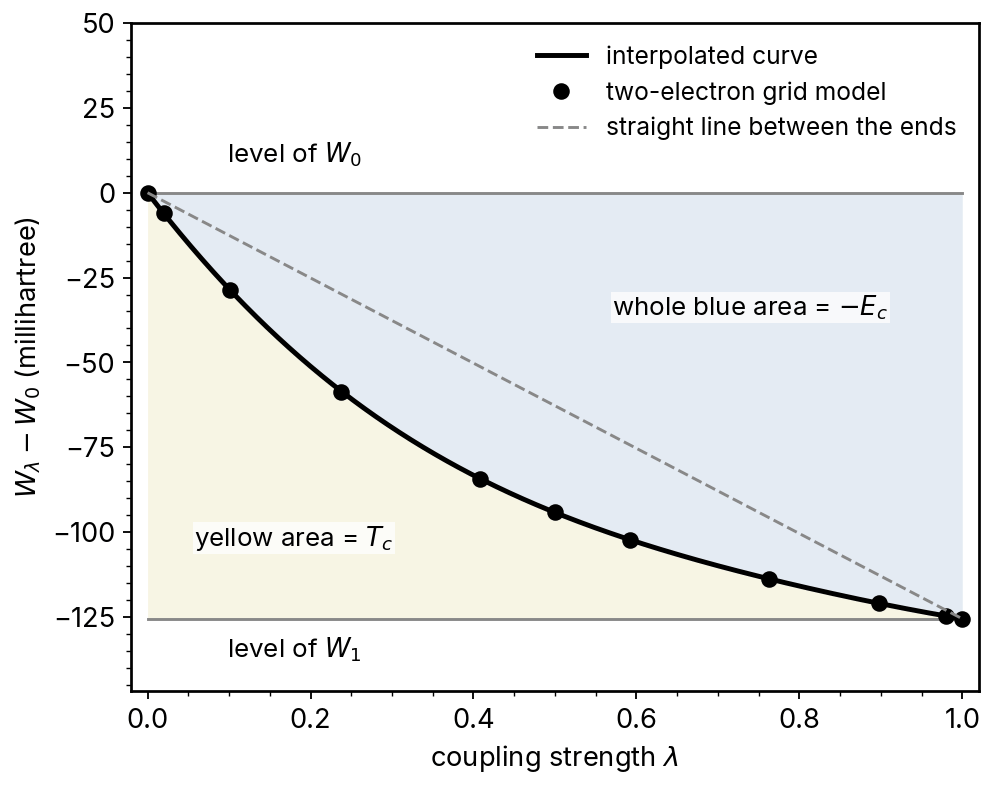

Two electrons share a one-dimensional harmonic trap between hard walls and repel through a softened Coulomb interaction. The grid model was solved numerically at each coupling $\lambda$, with the density held at its $\lambda=1$ form. $W_\lambda$ is the expectation value of the full repulsion minus the Hartree energy, $E_c$ the correlation energy and $T_c$ its kinetic part.

**Exercise**

1. Use the two horizontal lines to find the total drop in repulsion energy. How do $E_c$ and $T_c$ share it?
2. If $W_\lambda$ followed the dashed line, what fraction of the drop would survive as $|E_c|$?
3. Find the actual fraction from the points at $\lambda=0$, $\tfrac12$ and $1$, using Simpson's rule.
4. Second-order perturbation theory at fixed density extends the initial tangent to $\lambda=1$. Use the point near $\lambda=0.1$ to bound its correlation energy, $E_c^{(2)}$. Compare the bound with the drop in part 1.

**Solution**

1. The lines are about 126 millihartree apart. Since the rectangle has unit width, its area is the drop itself: $W_0-W_1=|E_c|+T_c$. Correlation lowers the repulsion, and $T_c$ is the part paid back as kinetic energy.

2. The dashed diagonal halves the rectangle, so the fraction would be $\tfrac12$, with $T_c=|E_c|$.

3. The midpoint lies near $-94$, hence
$$|E_c|\approx\frac{0+4(94)+126}{6}\approx 84\ \text{millihartree},$$
leaving $T_c\approx 42$. Two thirds of the drop survives. The sag below the diagonal moves area from yellow to blue: most of the repulsion is shed early in the coupling range.

4. The point lies near $-29$, so the chord from the origin has slope about $-290$. The curve flattens as $\lambda$ grows, so its initial tangent is steeper than this chord. The triangle under the tangent gives
$$|E_c^{(2)}|\gtrsim\tfrac12(290)=145\ \text{millihartree}.$$
This exceeds the whole rectangle. Combined with the exact $W_1$, it would require a negative $T_c$. Second-order theory avoids that contradiction only by placing its own $W_1$ far below the drawn floor.